\section*{Question: how long does a growing intermetallic take to stress a tin finish to the whisker threshold?}

Take a thin tin finish on copper, stored at constant temperature. Suppose that the two metals react to form an intermetallic compound, that the thickness of tin used up grows as the square root of time, and that a whisker starts once the compressive stress in the finish reaches some threshold. How do I get from these statements to an incubation time?

I do not see how a volume change becomes an in-plane stress when the top of the film is free to rise, which elastic modulus belongs in the answer, or whether the volume change should be divided by three. I would also like to know what the answer assumes about the copper, and what becomes of it if the tin creeps.

\section*{Answer}

Under the premises listed below, the in-plane compressive stress $\sigma_c$ and the incubation time $t_{\mathrm{inc}}$ are
\begin{equation*}
\sigma_c(t)=\frac{M\beta k\sqrt{t}}{3h},
\qquad
t_{\mathrm{inc}}=\left[\frac{3h\,\sigma_{\mathrm{th}}}{M\beta k}\right]^2 .
\end{equation*}
Here $h$ is the film thickness, $k\sqrt{t}$ the thickness of tin consumed, $\beta$ the excess volume per unit volume of tin consumed, $\sigma_{\mathrm{th}}$ the threshold and $M$ the biaxial modulus of the film. The factor 3 comes from sharing the excess volume among three directions. The modulus is the biaxial one because the substrate holds two of these directions fixed and leaves the third free. Sections 1 to 5 derive the two formulas, sections 6 to 8 change the premises one at a time, and section 9 puts in numbers.

\subsection*{1. Premises and conventions}

The $z$ axis is normal to the film, with $z=0$ at the original interface between tin and copper. Stresses $\sigma_{ij}$ are positive in tension and strains $\varepsilon_{ij}$ are positive in extension. The compression is $\sigma_c=-\sigma_{xx}$, so that $\sigma_c$ and $\sigma_{\mathrm{th}}$ are positive numbers for a compressed film.

\begin{description}
\item[P1, geometry.] The film occupies $0<z<h$ and is laterally unbounded. Its top is free of traction, its bottom is bonded to a flat rigid substrate, and there are no body forces. The temperature is constant. At $t=0$ the film is free of stress and contains no compound.

\item[P2, growth.] The volume of tin consumed per unit area is $w=k\sqrt{t}$, with a constant $k$ that does not depend on stress. Times are restricted to $w<h$, so that tin remains.

\item[P3, swelling.] Each unit volume of tin consumed is replaced, within the film, by a stress-free volume $1+\beta$ of compound. The constant $\beta$ is positive.

\item[P4, sharing.] The excess volume is spread uniformly over the film and shared equally among the three directions.

\item[P5, elasticity.] The film, including the compound in it, is one homogeneous, isotropic, linearly elastic continuum with Young's modulus $E>0$ and Poisson's ratio $-1<\nu<1/2$. Strains are small, the film is in mechanical equilibrium at each instant, and it neither creeps nor yields.

\item[P6, threshold.] A whisker starts when $\sigma_c$ first reaches a given constant $\sigma_{\mathrm{th}}$. The time at which this happens defines $t_{\mathrm{inc}}$.
\end{description}

\subsection*{2. The meaning of $k$ and $\beta$}

The law in P2 follows from a diffusion model. Write the compound as $\mathrm{Cu}_m\mathrm{Sn}_n$, with volume $\Omega_c$ per formula unit, and let $\Omega_{\mathrm{Sn}}$ be the volume per atom of the tin. For the purpose of transport, treat the compound as a barrier of thickness $\xi$, equal to its volume per unit area. Assume that copper crosses the barrier with a constant diffusivity $D$, that the concentration of diffusing copper differs by a fixed amount $\Delta c$ between the two faces, and that the concentration profile is quasi-steady and hence linear. By Fick's first law the number of copper atoms crossing unit area in unit time is
\begin{equation}
J=\frac{D\,\Delta c}{\xi}.
\label{eq:flux}
\end{equation}
Let each arriving atom react at once. One formula unit takes $m$ copper atoms and adds a volume $\Omega_c$, so
\begin{equation}
\frac{d\xi}{dt}=\frac{\Omega_c J}{m}=\frac{\Omega_c D\,\Delta c}{m\,\xi}.
\label{eq:rate}
\end{equation}
Multiplying by $2\xi$ turns the left side into $d(\xi^2)/dt$ and the right side into a constant. Integration from $\xi(0)=0$ gives
\begin{equation}
\xi^2=\frac{2\Omega_c D\,\Delta c}{m}\,t .
\label{eq:xi}
\end{equation}
There are $\xi/\Omega_c$ formula units per unit area, and each has used $n$ tin atoms. The tin consumed is therefore $w=n\Omega_{\mathrm{Sn}}\xi/\Omega_c$, or
\begin{equation}
w=k\sqrt{t},
\qquad
k^2=\frac{2n^2\Omega_{\mathrm{Sn}}^2D\,\Delta c}{m\,\Omega_c}.
\label{eq:w}
\end{equation}
Thus $k^2$ has the dimension of a diffusivity. It refers to the tin consumed: a growth constant $\xi/\sqrt{t}$ that refers to the compound has to be multiplied by $n\Omega_{\mathrm{Sn}}/\Omega_c$ to give $k$.

For P3, let a constant fraction $\varphi$ of the compound's volume belong to the film, and let the rest take the place of consumed copper and count as substrate. Per unit area the film has lost a volume $w$ of tin and gained a volume $\varphi\xi$ of compound. Its stress-free volume per unit area is then
\begin{equation}
h-w+\varphi\xi=h+\beta w,
\qquad
\beta=\frac{\varphi\,\Omega_c}{n\,\Omega_{\mathrm{Sn}}}-1 .
\label{eq:beta}
\end{equation}
So $\beta$ measures the volume gained by the film, which receives copper from outside itself. The condition $\beta>0$ reads $\varphi\Omega_c>n\Omega_{\mathrm{Sn}}$. From here on $k$ and $\beta$ are treated as the given parameters.

\subsection*{3. From excess volume to eigenstrain}

An eigenstrain is the strain that a piece of the film would take if it were cut out and left free of stress. By equation \eqref{eq:beta}, a volume $h$ per unit area would grow to $h+\beta w$. By the uniformity in P4, each piece has the same relative change of volume,
\begin{equation}
\theta=\frac{\beta w}{h}.
\label{eq:theta}
\end{equation}
By the isotropy in P4, a small cube would remain a cube, with each edge longer by a factor $1+\varepsilon^*$. Its volume would grow by the factor $(1+\varepsilon^*)^3=1+\theta$, so
\begin{equation}
\varepsilon^*=(1+\theta)^{1/3}-1=\frac{\theta}{3}-\frac{\theta^2}{9}+\dots
\label{eq:cube}
\end{equation}
The second term is $\theta/3$ times the first in magnitude. The small-strain premise P5 keeps the first order, which gives
\begin{equation}
\varepsilon^*(t)=\frac{\beta w}{3h}=\frac{\beta k\sqrt{t}}{3h}.
\label{eq:eigen}
\end{equation}
The eigenstrain tensor is $\varepsilon^*\delta_{ij}$, and its trace is $\theta$. This is the origin of the division by three.

\subsection*{4. From eigenstrain to stress}

The total strain, which is the one obtained from the displacement $\mathbf{u}$, is the sum of the eigenstrain and the elastic strain. Hooke's law applies to the elastic part:
\begin{equation}
\begin{aligned}
\varepsilon_{xx}&=\varepsilon^*+\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{E},\\
\varepsilon_{yy}&=\varepsilon^*+\frac{\sigma_{yy}-\nu(\sigma_{xx}+\sigma_{zz})}{E},\\
\varepsilon_{zz}&=\varepsilon^*+\frac{\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{yy})}{E}.
\end{aligned}
\label{eq:hooke}
\end{equation}
The eigenstrain has no shear components, so each shear stress is proportional to the corresponding total shear strain.

\textbf{The substrate fixes the in-plane strains.} The geometry, the eigenstrain and the condition $\mathbf{u}=0$ at $z=0$ are unchanged by translations along $x$ and $y$. We therefore take $\mathbf{u}$ to be a function of $z$ alone. Its derivatives along $x$ and $y$ vanish, and so
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=0 .
\label{eq:constraint}
\end{equation}

\textbf{The free surface fixes the remaining stresses.} Equilibrium requires $\sum_j\partial_j\sigma_{ij}=0$. For fields that depend on $z$ alone this reduces to $d\sigma_{iz}/dz=0$. The three components $\sigma_{iz}$ vanish at the free top, and hence at each depth:
\begin{equation}
\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0 .
\label{eq:free}
\end{equation}

\textbf{Hooke's law gives the rest.} Insert equations \eqref{eq:constraint} and \eqref{eq:free} into the first two lines of \eqref{eq:hooke}. Their difference is $(1+\nu)(\sigma_{xx}-\sigma_{yy})/E=0$, so the two in-plane stresses are equal. Either line then reads $0=\varepsilon^*+(1-\nu)\sigma_{xx}/E$, with the solution
\begin{equation}
\sigma_{xx}=\sigma_{yy}=-M\varepsilon^*,
\qquad
M=\frac{E}{1-\nu}.
\label{eq:biaxial}
\end{equation}
The biaxial modulus $M$ is the ratio of stress to elastic strain when both in-plane directions are strained equally and the normal direction is unloaded. For $\beta>0$ the stress is negative, that is, compressive. With equation \eqref{eq:eigen},
\begin{equation}
\boxed{\;\sigma_c(t)=M\varepsilon^*(t)=\frac{M\beta k\sqrt{t}}{3h}\;}
\label{eq:stress}
\end{equation}

The top of the film does rise. The third line of \eqref{eq:hooke} gives
\begin{equation}
\varepsilon_{zz}=\varepsilon^*+\frac{2\nu}{1-\nu}\,\varepsilon^*=\frac{1+\nu}{1-\nu}\,\varepsilon^* ,
\label{eq:ezz}
\end{equation}
in which the first contribution is the film's own swelling along $z$ and the second is the Poisson response to the in-plane compression. Integrating over the thickness gives the rise of the surface,
\begin{equation}
\Delta h=h\,\varepsilon_{zz}=\frac{1+\nu}{3(1-\nu)}\,\beta w .
\label{eq:rise}
\end{equation}
For $\nu<1/2$ this is less than the excess volume $\beta w$ per unit area. The missing part is taken up by elastic compression of the material:
\begin{equation}
\frac{\Delta h-\beta w}{h}=-\frac{2(1-2\nu)}{1-\nu}\,\varepsilon^*=\frac{1-2\nu}{E}\,(\sigma_{xx}+\sigma_{yy}+\sigma_{zz}).
\label{eq:volume}
\end{equation}
The last expression is the elastic volume change obtained by adding the three lines of \eqref{eq:hooke}, so the volume balance closes. As $\nu\to1/2$ the surface rises by the whole of $\beta w$, yet the stress remains, with $M\to2E$. The reason is in equation \eqref{eq:constraint}: the in-plane elastic strain has to be $-\varepsilon^*$ to cancel the eigenstrain, whatever the surface does.

\subsection*{5. The incubation time}

The compression \eqref{eq:stress} starts at zero and increases strictly with time, so it passes the threshold at most once. Setting $M\beta w/(3h)=\sigma_{\mathrm{th}}$ gives the thickness of tin consumed at that moment:
\begin{equation}
w_{\mathrm{inc}}=\frac{3h\,\sigma_{\mathrm{th}}}{M\beta}.
\label{eq:winc}
\end{equation}
This step does not use the growth law. The growth law converts the thickness into a time through $t=(w/k)^2$, which gives
\begin{equation}
\boxed{\;t_{\mathrm{inc}}=\frac{w_{\mathrm{inc}}^2}{k^2}=\left[\frac{3h\,\sigma_{\mathrm{th}}}{M\beta k}\right]^2\;}
\label{eq:tinc}
\end{equation}
The ratio $\sigma_{\mathrm{th}}/M$ and the swelling $\beta$ are pure numbers and $h^2/k^2$ is a time, as required. In terms of $t_{\mathrm{inc}}$ the stress history is
\begin{equation}
\sigma_c(t)=\sigma_{\mathrm{th}}\sqrt{t/t_{\mathrm{inc}}}.
\label{eq:scaled}
\end{equation}
Half the threshold is thus reached after a quarter of the incubation time.

Two premises restrict the parameters. At the threshold the eigenstrain is $\sigma_{\mathrm{th}}/M$, which P5 requires to be small, and P2 requires $w_{\mathrm{inc}}<h$. Equation \eqref{eq:tinc} therefore holds under P1 to P6 with
\begin{equation}
\frac{\sigma_{\mathrm{th}}}{M}\ll1,
\qquad
\frac{w_{\mathrm{inc}}}{h}=\frac{3\sigma_{\mathrm{th}}}{M\beta}<1 .
\label{eq:valid}
\end{equation}
Neither condition contains $h$ or $k$.

The dependence on thickness can be read from the compressive force per unit width of film, $h\sigma_c=M\beta k\sqrt{t}/3$, which is independent of $h$. A film twice as thick carries the same force at the same time and has half the stress. It must consume twice as much tin to reach the threshold, and parabolic growth takes four times as long to do so. In the same way, doubling $\sigma_{\mathrm{th}}$ multiplies the time by four, and doubling any one of $M$, $\beta$ or $k$ divides it by four.

\subsection*{6. The role of the sharing premise}

\textbf{Uniformity.} Let the isotropic eigenstrain vary with position, periodically in $x$ and $y$ and arbitrarily in $z$, with the same total excess volume. Take the displacement to have the same periods, and let a bar denote the average over one period cell at fixed $z$. The cell average of an $x$ or $y$ derivative of a periodic function is zero, so $\bar\varepsilon_{xx}=\bar\varepsilon_{yy}=0$. For the same reason the averaged equilibrium equation is $d\bar\sigma_{zz}/dz=0$, and the free top makes $\bar\sigma_{zz}=0$.

Equations \eqref{eq:hooke} are linear with constant coefficients, so they hold for the averages. The algebra of section 4 then gives $\bar\sigma_{xx}(z)=-M\bar\varepsilon^*(z)$. The total excess volume per unit area is $\int_0^h3\bar\varepsilon^*\,dz=\beta w$, and therefore
\begin{equation}
-\frac1h\int_0^h\bar\sigma_{xx}\,dz=\frac{M}{h}\int_0^h\bar\varepsilon^*\,dz=\frac{M\beta w}{3h}.
\label{eq:mean}
\end{equation}
Equation \eqref{eq:stress} thus gives the mean compression of the film for any such distribution of the swelling. The local compression does depend on the distribution. If the swelling fills a flat sublayer $0<z<d$ evenly, the compression is $M\beta w/(3d)$ in that sublayer and zero above it. Uniformity is the premise that makes the local stress equal to the mean, so that P6 can be applied to equation \eqref{eq:stress}.

\textbf{Isotropy.} Keep the swelling uniform, but give each in-plane direction an eigenstrain $f\theta$ and the normal direction $(1-2f)\theta$, with $0\le f\le1/2$. The trace is still $\theta$. The normal eigenstrain enters the third line of \eqref{eq:hooke} and is absent from the first two, so $\sigma_c=Mf\theta$. Writing $t_{\mathrm{th}}$ for the time to threshold under a changed premise, and keeping $t_{\mathrm{inc}}$ for the value \eqref{eq:tinc}, we find for $f>0$
\begin{equation}
t_{\mathrm{th}}=\left[\frac{h\,\sigma_{\mathrm{th}}}{fM\beta k}\right]^2=\frac{t_{\mathrm{inc}}}{9f^2}.
\label{eq:aniso}
\end{equation}
Isotropic sharing is $f=1/3$. If the whole excess is inserted in the plane, $f=1/2$ and the time is $4/9$ of $t_{\mathrm{inc}}$. If the whole excess goes into thickening the film, $f=0$ and no stress arises.

\textbf{The reference volume.} Equation \eqref{eq:theta} spreads the excess over the whole film, compound included. If it is referred to the remaining tin instead, $\theta=\beta w/(h-w)$. The threshold condition becomes $w/(h-w)=w_{\mathrm{inc}}/h$, whose solution is $w=w_{\mathrm{inc}}/(1+w_{\mathrm{inc}}/h)$. Hence
\begin{equation}
t_{\mathrm{th}}=\frac{t_{\mathrm{inc}}}{(1+w_{\mathrm{inc}}/h)^2},
\label{eq:remain}
\end{equation}
and the two choices agree in the limit $w_{\mathrm{inc}}/h\to0$.

\subsection*{7. An elastic substrate}

Replace the rigid substrate by a free elastic sheet of thickness $H$ and biaxial modulus $M_s$, without eigenstrain, carrying identical films on both faces. By mirror symmetry the sheet stays flat. Since the films are bonded to it, all three layers share one in-plane strain $\varepsilon_\parallel$. The in-plane stress is $M(\varepsilon_\parallel-\varepsilon^*)$ in each film and $M_s\varepsilon_\parallel$ in the sheet. With no external load the net in-plane force vanishes:
\begin{equation}
2hM(\varepsilon_\parallel-\varepsilon^*)+HM_s\varepsilon_\parallel=0 .
\label{eq:balance}
\end{equation}
Solving for the strain and substituting it into the film stress gives
\begin{equation}
\varepsilon_\parallel=\frac{\eta\,\varepsilon^*}{1+\eta},
\qquad
\sigma_c=\frac{M\varepsilon^*}{1+\eta},
\qquad
\eta=\frac{2hM}{HM_s}.
\label{eq:eta}
\end{equation}
The effect is to replace $M$ by $M/(1+\eta)$ in equation \eqref{eq:tinc}, so
\begin{equation}
t_{\mathrm{th}}=(1+\eta)^2\,t_{\mathrm{inc}} .
\label{eq:substrate}
\end{equation}
The rigid substrate of P1 is the limit $\eta\to0$.

For a cubic crystal with a cube axis along $z$, the modulus $M_s$ follows from the stiffness constants $C_{11}$ and $C_{12}$. The condition $\sigma_{zz}=2C_{12}\varepsilon_\parallel+C_{11}\varepsilon_{zz}=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon_\parallel/C_{11}$ in the sheet. Inserting this into $\sigma_{xx}=(C_{11}+C_{12})\varepsilon_\parallel+C_{12}\varepsilon_{zz}$ yields
\begin{equation}
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.
\label{eq:Ms}
\end{equation}

\subsection*{8. A film that creeps}

Return to the rigid substrate, and allow a uniform inelastic strain $\varepsilon^p$, equal along $x$ and $y$, to add to the first two lines of \eqref{eq:hooke}. The in-plane total strain is still zero, so
\begin{equation}
\sigma_c=M(\varepsilon^*+\varepsilon^p).
\label{eq:inelastic}
\end{equation}
An inelastic strain that relieves compression has $\varepsilon^p\le0$. Then $\sigma_c\le M\varepsilon^*$ at each instant, and the threshold cannot be reached before $t_{\mathrm{inc}}$. The elastic incubation time is therefore a lower bound for any relaxation of this kind.

To find the size of the delay, assume linear creep with a constant relaxation time $\tau$, defined by $d\varepsilon^p/dt=-\sigma_c/(M\tau)$ with $\varepsilon^p(0)=0$, and let $w<h$ hold throughout. Differentiate equation \eqref{eq:inelastic}, using $M\varepsilon^*=\sigma_{\mathrm{th}}\sqrt{t/t_{\mathrm{inc}}}$ from equation \eqref{eq:scaled}:
\begin{equation}
\frac{d\sigma_c}{dt}+\frac{\sigma_c}{\tau}=\frac{\sigma_{\mathrm{th}}}{2\sqrt{t\,t_{\mathrm{inc}}}}.
\label{eq:maxwell}
\end{equation}
Multiplying by $e^{t/\tau}$ and integrating from $\sigma_c(0)=0$ gives
\begin{equation}
\sigma_c(t)=\frac{\sigma_{\mathrm{th}}}{\sqrt{t_{\mathrm{inc}}}}\int_0^t\frac{e^{-(t-s)/\tau}}{2\sqrt{s}}\,ds .
\label{eq:convolution}
\end{equation}
The substitution $s=\tau y^2$, for which $ds/(2\sqrt{s})=\sqrt{\tau}\,dy$, turns this into
\begin{equation}
\sigma_c(t)=\sigma_{\mathrm{th}}\sqrt{\frac{\tau}{t_{\mathrm{inc}}}}\;F\!\left(\sqrt{t/\tau}\right),
\qquad
F(q)=e^{-q^2}\int_0^q e^{y^2}dy ,
\label{eq:dawson}
\end{equation}
where $F$ is Dawson's integral.

Differentiating its definition gives $F'=1-2qF$. At a stationary point with $q>0$ we have $F''=-2F<0$, so each such point is a maximum and there is at most one. Solving $2qF(q)=1$ numerically locates it at $q_m=0.924$, where $F=1/(2q_m)=0.541$. The greatest compression is consequently $\sigma_{\mathrm{th}}\sqrt{\tau/t_{\mathrm{inc}}}/(2q_m)$, and the threshold is reached if and only if
\begin{equation}
\tau\ge\tau_c=4q_m^2\,t_{\mathrm{inc}}=3.42\;t_{\mathrm{inc}} .
\label{eq:tauc}
\end{equation}

When this condition holds, the first crossing occurs at some $q=\sqrt{t_{\mathrm{th}}/\tau}\le q_m$ with $F(q)=\sqrt{t_{\mathrm{inc}}/\tau}$. Dividing these two relations eliminates $\tau$, and the substitution $y=qv$ in the definition of $F$ gives the ratio that remains:
\begin{equation}
\frac{t_{\mathrm{th}}}{t_{\mathrm{inc}}}=\left[\frac{q}{F(q)}\right]^2,
\qquad
\frac{F(q)}{q}=\int_0^1e^{-q^2(1-v^2)}\,dv .
\label{eq:ratio}
\end{equation}
The last integral equals 1 at $q=0$ and decreases as $q$ grows. The delay is therefore greatest at $q=q_m$, where $q/F=2q_m^2$, and
\begin{equation}
t_{\mathrm{inc}}<t_{\mathrm{th}}\le4q_m^4\,t_{\mathrm{inc}}=2.92\;t_{\mathrm{inc}} .
\label{eq:window}
\end{equation}
For slow creep, expanding the exponential in equation \eqref{eq:ratio} gives $F(q)/q=1-2q^2/3+O(q^4)$. To leading order $q^2=t_{\mathrm{inc}}/\tau$, so
\begin{equation}
t_{\mathrm{th}}=t_{\mathrm{inc}}\left[1+\frac{4t_{\mathrm{inc}}}{3\tau}+O\!\left(\frac{t_{\mathrm{inc}}^2}{\tau^2}\right)\right].
\label{eq:slow}
\end{equation}
In this creep model the elastic premise P5 corresponds to $\tau\gg t_{\mathrm{inc}}$.

The curve for $\tau=\tau_c$ just touches the threshold, at $t=2.92\,t_{\mathrm{inc}}$, and separates the films that start a whisker from those that never do. The figure compares it with the elastic history \eqref{eq:scaled} and with the compression \eqref{eq:dawson} for two other relaxation times, all on the rigid substrate and in units of $\sigma_{\mathrm{th}}$ and $t_{\mathrm{inc}}$. With $\tau=3\tau_c$ the crossing comes only a little after $t_{\mathrm{inc}}$, whereas with $\tau=\tau_c/3$ the compression peaks at $0.58\,\sigma_{\mathrm{th}}$ and then falls, although the compound keeps growing.

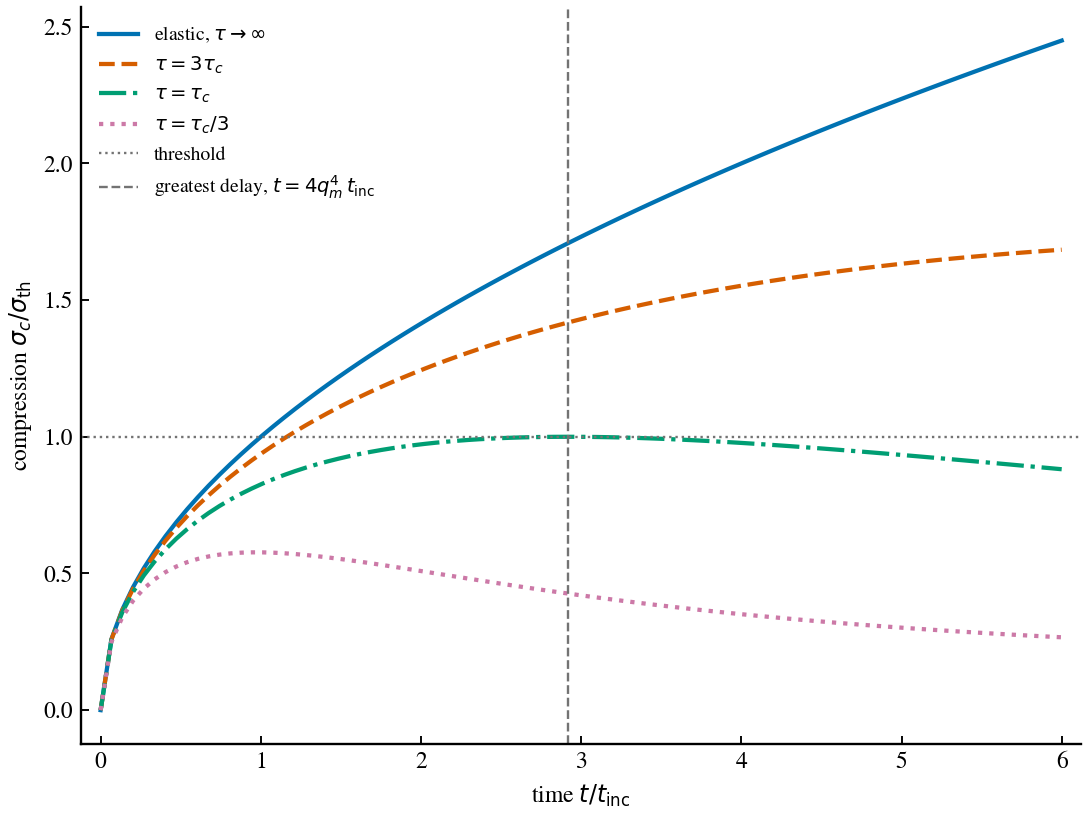

\subsection*{9. Numerical illustration}

Take a tin finish of thickness $h=1\,\mu\mathrm{m}$ on copper, stored at $25\,^\circ\mathrm{C}$. The finish is treated as a model film with the following assumed parameters at that temperature, so the results belong to the model.

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Symbol & Value\\
\hline
Young's modulus & $E$ & $50$ GPa\\
Poisson's ratio & $\nu$ & $0.35$\\
Swelling & $\beta$ & $0.2$\\
Squared growth constant & $k^2$ & $0.002\ \mathrm{nm^2/s}$\\
Threshold & $\sigma_{\mathrm{th}}$ & $20$ MPa
\end{tabular}
\end{center}

The biaxial modulus from equation \eqref{eq:biaxial} is $M=76.9$ GPa. The eigenstrain at the threshold is $\sigma_{\mathrm{th}}/M=0.0260\,\%$, and equation \eqref{eq:winc} gives the tin consumed by then,
\begin{equation}
w_{\mathrm{inc}}=\frac{3h\,\sigma_{\mathrm{th}}}{M\beta}=3.90\ \mathrm{nm}.
\end{equation}
This is $0.390\,\%$ of the film thickness, so both conditions \eqref{eq:valid} are met. The excess volume per unit area is $\beta w_{\mathrm{inc}}=0.780$ nm, of which $0.540$ nm appears as a rise of the surface by equation \eqref{eq:rise}. Equation \eqref{eq:tinc} gives the elastic incubation time,
\begin{equation}
t_{\mathrm{inc}}=\frac{w_{\mathrm{inc}}^2}{k^2}=7605\ \mathrm{s}\approx2.11\ \text{hours}.
\end{equation}
Referring the swelling to the remaining tin, as in equation \eqref{eq:remain}, would shorten it by $0.78\,\%$.

For the copper, assume a single-crystal sheet of thickness $H=200\,\mu\mathrm{m}$, with a cube axis along its normal and the finish on both faces. The compiled room-temperature values listed by Blaschke, $C_{11}=168.3$ GPa and $C_{12}=121.2$ GPa, give $M_s=115$ GPa by equation \eqref{eq:Ms}. Then $\eta=0.669\,\%$, and by equation \eqref{eq:substrate} the compliance of this sheet lengthens the time by $1.3\,\%$.

On the rigid substrate, equation \eqref{eq:tauc} gives a critical relaxation time $\tau_c=7.22$ hours. With linear creep faster than this, the model film stays below the threshold. With $\tau\ge\tau_c$ it reaches the threshold no later than $6.16$ hours, and as $\tau\to\infty$ that time falls to the elastic value of $2.11$ hours.